# Choosing an anneal time for Fisher's model

Fisher's model follows dopant down a fast grain boundary while it leaks sideways into slow grains, and gives an exponential profile with decay length $L$. To get there it drops two terms: the dopant stored in the boundary itself, and diffusion in the grains parallel to the boundary. I have mapped where the formulas for these terms stay small, with storage taken at depth $L$. $D_b$ and $D$ are the boundary and grain diffusivities, $\delta$ is the boundary width and $t$ the anneal time. The dots use rough values for arsenic in polysilicon, without segregation to the boundary.

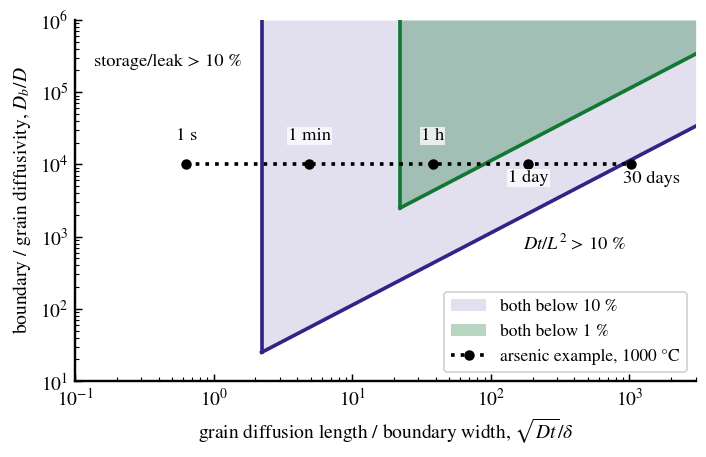

The 1 h dot sits in the green region, but the 1 day dot has left it. So a longer anneal first helps the approximation and then spoils it. When does it leave? Distance along the axis grows as $\sqrt t$, so I read where the dotted line crosses the sloping green edge, divide by the position of the 1 h dot, and square. That gives between five and six hours.

My explanation is that the two dropped terms pull in opposite directions. With $r=\sqrt{Dt}/\delta$,

$$\frac{\text{storage}}{\text{leak}}=\frac{\sqrt\pi}{8r},\qquad \frac{Dt}{L^2}=\frac{2r}{\sqrt\pi}\,\frac{D}{D_b}.$$

Time shrinks the first and feeds the second. Multiply them and $r$ cancels:

$$\frac{\text{storage}}{\text{leak}}\times\frac{Dt}{L^2}=\frac{D}{4D_b}.$$

This can be checked at the corners, where both terms equal the tolerance. For 1 %, the product is $10^{-4}$, so the green corner should lie at $D_b/D=2500$. It does. Going to 10 % should lower the corner a hundredfold, and the blue-edged one is indeed two decades further down.

So the anneal time only trades one term against the other; the diffusivity ratio sets how small both can be together. On the arsenic line, $D_b/D=10^4$ and the product is $2.5\times10^{-5}$. The best compromise is its square root, 0.5 % each. If I asked for 0.1 %, no anneal time would do.

The best time follows from the green corner. Halving the tolerance doubles its horizontal position, from about 22 to 44, a little to the right of the 1 h dot at 38. In time that is $(44/38)^2\approx1.3$ h. My one-hour example was almost optimal already.

That doesn't make the exponential good to 0.5 %. Fisher also computes the leak as if the boundary's present concentration had been there from the start, and neither axis controls that error. At one hour and depth $L$, his concentration is still 19 % above the solution that keeps the history. With the other two terms this quiet, nearly all of that misfit is memory, so the next thing to change is the leak formula, not the anneal time.